Glass transition lines of the F12 and F2 models

Let A be a fluctuating variable with zero mean in a classical equilibrium ensemble, and let φ(t) = ⟨A(t)A(0)⟩/⟨A²⟩ be its normalised correlator, so φ(0) = 1. The schematic model used here is overdamped:

τ φ̇(t) + φ(t) + ∫₀ᵗ m(t−s) φ̇(s) ds = 0,
m(t) = F(φ(t)), F(φ) = v₁φ + v₂φ².

The time τ is positive, and the couplings v₁ ≥ 0 and v₂ ≥ 0 are dimensionless. F12 denotes the model with both couplings, and F2 the case v₁ = 0. The long-time limit f = φ(t→∞) separates two states: f = 0 is called liquid and f > 0 is called glass.

Cover each solution until you have answered the question marked "Predict".

PROBLEM 1. From the equation of motion to the plateau

Show that φ decreases to a limit f with 0 ≤ f < 1, and that

f/(1−f) = v₁f + v₂f².

Predict: the memory integral contains the whole history of φ. Which two numbers survive in it at long times?

Solution

Set g = −φ̇. At t = 0 the integral vanishes, so g(0) = 1/τ > 0. Differentiate the equation of motion and use m(0) = v₁ + v₂ and ṁ = −F′(φ)g:

τ ġ(t) + (1 + v₁ + v₂) g(t) = ∫₀ᵗ F′(φ(t−s)) g(t−s) g(s) ds.

As long as φ ≥ 0 and g ≥ 0, the right side is not negative. Then

g(t) ≥ g(0) exp[−(1 + v₁ + v₂)t/τ] > 0,

so g cannot be the first of the two to reach zero.

Suppose instead that φ reaches zero first, at a time t₁. The equation of motion then reads

τ g(t₁) = −∫₀^t₁ m(t₁−s) g(s) ds ≤ 0,

which contradicts g(t₁) > 0. Hence φ stays positive and decreases from 1, and it has a limit f with 0 ≤ f < 1.

Now take the memory integral at long times. The kernel m(t−s) is bounded by m(0) and tends to F(f) at each fixed s, while g has the finite integral 1 − f. Dominated convergence gives

∫₀ᵗ m(t−s) φ̇(s) ds → −(1−f) F(f).

The two surviving numbers are the final kernel value F(f) and the total drop 1 − f.

The equation of motion now says that τφ̇ tends to the constant −f + (1−f)F(f). A nonzero constant would make φ unbounded, so the constant is zero. Division by 1 − f gives the plateau equation.

PROBLEM 2. Which root does the dynamics choose?

For v₁ = 1/2 and v₂ = 3 the plateau equation has three roots in the interval from 0 to 1: 0, 1/3 and 1/2. Find the one that φ approaches, and give the rule for general couplings.

Predict: φ starts at 1 and decreases. Can it pass through a root on its way down?

Solution

Let f* be any root with 0 ≤ f* < 1, and measure the correlator from that level:

φ(t) = f* + (1−f*) ψ(t), ψ(0) = 1.

The kernel splits into its value at f* and a remainder:

F(φ) = F(f*) + (1−f*)F′(f*)ψ + v₂(1−f*)²ψ².

The constant part contributes (1−f*)F(f*)(ψ−1) = f*(ψ−1) to the memory term, by the plateau equation. Together with φ = f* + (1−f*)ψ this adds up to ψ. What remains is

τ̂ ψ̇(t) + ψ(t) + ∫₀ᵗ m̂(t−s) ψ̇(s) ds = 0,

τ̂ = (1−f*)τ,
m̂ = v̂₁ψ + v̂₂ψ²,
v̂₁ = (1−f*)²(v₁ + 2v₂f*),
v̂₂ = (1−f*)³v₂.

This is an F12 equation again, with a positive time and couplings that are not negative. Problem 1 applies to it and gives ψ(t) > 0. Therefore φ(t) > f* at every finite time.

No root can be crossed. The limit f is itself a root and lies at or above every other root below 1, so f is the largest root in 0 ≤ f < 1. In the example f = 1/2, and the couplings describe a glass.

PROBLEM 3. The F2 model

Set v₁ = 0. Find the critical coupling v_c, the plateau there, and f for all v₂ ≥ v_c.

Predict: when v₂ grows through v_c, does f grow from zero or does it jump?

Solution

The root f = 0 is present for every v₂. For f > 0, divide the plateau equation by f and multiply by 1 − f:

1 = v₂ f(1−f).

The product f(1−f) has its maximum 1/4 at f = 1/2. A positive root therefore requires v₂ ≥ 4, so

v_c = 4, f_c = 1/2.

The quadratic equation f² − f + 1/v₂ = 0 has two roots, and Problem 2 selects the larger:

f = [1 + √(1 − 4/v₂)]/2 for v₂ ≥ 4,
f = 0 for v₂ < 4.

The plateau jumps from 0 to 1/2. Two positive roots appear together at f = 1/2, away from the root at zero.

PROBLEM 4. The transition lines of the F12 model

Find the boundary between liquid and glass in the quadrant v₁ ≥ 0, v₂ ≥ 0, and the value of f on it.

Predict: hold v₂ fixed and raise v₁ from zero. What must happen to the plateau equation at the moment when a glass first becomes possible?

Solution

For f > 0 the plateau equation, divided by f, can be solved for v₁:

v₁ = h(f), h(f) = 1/(1−f) − v₂f.

A glass exists when the horizontal line at height v₁ meets the curve h somewhere in 0 < f < 1. The boundary is thus the lowest height that h reaches there. The derivatives are

h′(f) = 1/(1−f)² − v₂,
h″(f) = 2/(1−f)³ > 0.

The curve is convex, starts from h(0) = 1 and diverges as f → 1. Its slope at the start is h′(0) = 1 − v₂, and the sign of this slope separates two cases.

Case v₂ ≤ 1. The slope is not negative at f = 0 and is positive for f > 0. The curve rises from 1, so a positive root exists if and only if v₁ > 1. The boundary is

v₁ = 1, 0 ≤ v₂ ≤ 1, with f = 0 on it.

To see how f grows beyond this line, expand h at small f:

h(f) = 1 + (1−v₂)f + f² + …

For v₂ < 1 the leading growth at fixed v₂ is f ≃ (v₁−1)/(1−v₂). At v₂ = 1 the linear term vanishes and f ≃ √(v₁−1). In both cases f starts from zero: this is the continuous line.

Case v₂ > 1. The curve first falls and then rises. Its minimum lies where (1−f)² = 1/v₂. Name the length 1 − f at the minimum λ. Then

v₂ = 1/λ²,
f_c = 1 − λ,
v₁ = h(f_c) = 1/λ − (1−λ)/λ² = (2λ−1)/λ².

The condition v₂ > 1 means λ < 1, and v₁ ≥ 0 means λ ≥ 1/2. The discontinuous line is therefore

v₁ = (2λ−1)/λ², v₂ = 1/λ², f_c = 1 − λ, 1/2 ≤ λ < 1.

Below this line f = 0, and on it f = 1 − λ > 0. For v₂ > 4 the minimum of h is negative, so every v₁ ≥ 0 gives a glass.

Check the two ends. At λ = 1/2 the line meets the axis v₁ = 0 at v₂ = 4 with f_c = 1/2, which is the F2 result. As λ → 1 it runs into the point v₁ = v₂ = 1, where f_c → 0 and the continuous line ends.

Predict: does the line v₁ = 1 continue as a transition for v₂ > 1?

It does not. At v₁ = 1 and v₂ > 1 the equation h(f) = 1 has the positive root f = 1 − 1/v₂, so the state is already a glass on both sides close to that line.

v₂ is varied from 0 to 4 in the figure, and the curve gives the value of v₁ on the boundary, with the liquid below it and the glass above. The boundary is flat along the continuous line up to v₂ = 1, then bends down along the discontinuous line and reaches v₁ = 0 at v₂ = 4.

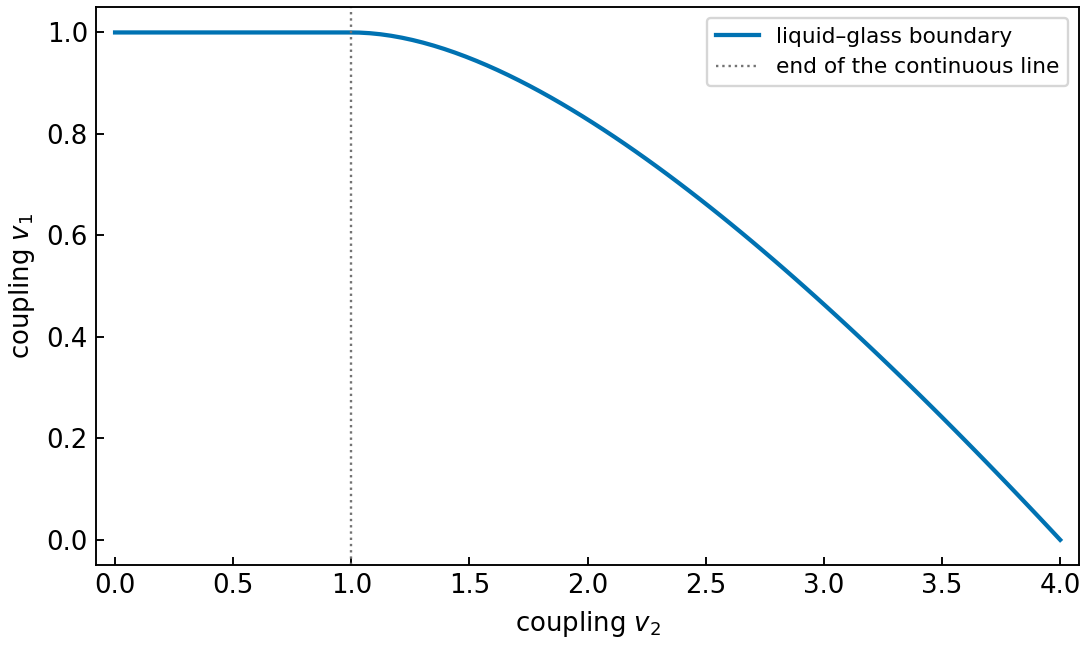

PROBLEM 5. Entering the glass along a ray

Start from a point (v₁ᶜ, v₂ᶜ) on the discontinuous line and multiply both couplings by the same factor x. Find f(x).

Predict: near a minimum a curve is parabolic. Which power of x − 1 will then govern the rise of f above f_c?

Solution

Write u = 1 − f. On the line v₁ᶜ + v₂ᶜ = 2/λ, so

v₁ᶜ + v₂ᶜf = 2/λ − u/λ².

The plateau equation for f > 0 is 1/u = x(2/λ − u/λ²). With u = λw it becomes

1/x = w(2−w) = 1 − (1−w)².

Real solutions need x ≥ 1. The largest f belongs to the smallest w, which is w = 1 − √(1−1/x). Hence

f = 1 − λ + λ√(1 − 1/x) for x ≥ 1,
f = 0 for x < 1.

The rise above f_c begins as λ√(x−1), so the power is 1/2. For λ = 1/2 and x = v₂/4 the formula returns the F2 plateau of Problem 3.

The parameter λ has a second meaning. Insert f* = 1 − λ and the critical couplings into the transformed couplings of Problem 2:

v̂₁ = λ²·[(2λ−1) + 2(1−λ)]/λ² = 1,
v̂₂ = λ³/λ² = λ.

Seen from its own plateau, each critical point of the discontinuous line is an F12 model on the continuous line v̂₁ = 1, at height v̂₂ = λ.

PROBLEM 6. A model of propylene carbonate near T_c

Represent supercooled propylene carbonate by an F12 model with an assumed transition temperature T_c = 180 K and an assumed λ = 0.75. Assume also that both couplings vary as 1/T:

v₁(T) = v₁ᶜ T_c/T, v₂(T) = v₂ᶜ T_c/T.

The results below belong to this model.

(a) Find the critical couplings and the plateau at T_c.
(b) Find f at 185 K, 179 K, 175 K and 170 K.
(c) At which temperature is f = 1/2?
(d) A weak constant field conjugate to A is switched on at t = 0 in the equilibrium ensemble. What fraction of the full static response is reached at long times?
(e) Compare with a second model liquid that has the same T_c and the same 1/T law, but crosses the continuous line at v₁ᶜ = 1 and an assumed v₂ᶜ = 0.5.

Predict: the first liquid is cooled from just above T_c to T_c itself. Does f change by a little or by a finite amount?

Solution

(a) Problem 4 gives

v₁ᶜ = (2λ−1)/λ² = 0.889,
v₂ᶜ = 1/λ² = 1.78,
f_c = 1 − λ = 0.250.

The plateau changes by the finite amount f_c at T_c.

(b) The 1/T law is a ray with x = T_c/T, so 1 − 1/x = 1 − T/T_c. Problem 5 becomes

f(T) = 1 − λ + λ√(1 − T/T_c) for T ≤ T_c,

and f = 0 above T_c. The values are:

T = 185 K: f = 0
T = 180 K: f = 0.250
T = 179 K: f = 0.306
T = 175 K: f = 0.375
T = 170 K: f = 0.427

(c) Predict first: the rise f − f_c follows a square root. How much further must the liquid be cooled to double the rise?

Solve f(T) = 1/2 for T:

T = T_c {1 − [(1/2 − f_c)/λ]²} = 160 K.

This lies 20 K below T_c. At 175 K the liquid is 5 K below T_c and the rise is 0.125; at f = 1/2 the rise is 0.250. Four times the distance gives twice the rise.

(d) For a perturbation −hA, the equilibrium fluctuation-dissipation theorem gives the linear response

⟨A⟩ₕ(t) = h⟨A²⟩[1 − φ(t)]/(k_B T).

The full static response is h⟨A²⟩/(k_B T), so the fraction reached at long times is 1 − f. Above T_c it is 1. At T_c it drops to 1 − f_c = λ = 0.75, and at 175 K it is 0.625. In this model λ is the fraction of the response that survives at the transition.

(e) With v₁ = T_c/T and v₂ = rT_c/T, where r = v₂ᶜ, the plateau equation for f > 0 is

(1−f)(1+rf) = T/T_c.

Set ε = 1 − T/T_c. Then rf² + (1−r)f − ε = 0, and the positive root is

f = {−(1−r) + √[(1−r)² + 4rε]}/(2r).

At T_c this is zero. At 175 K it is 0.0528, compared with 0.375 for the first liquid. The first model enters the glass with a jump of 1 − λ followed by a square-root rise; the second enters it without a jump, and its plateau starts as ε/(1−r).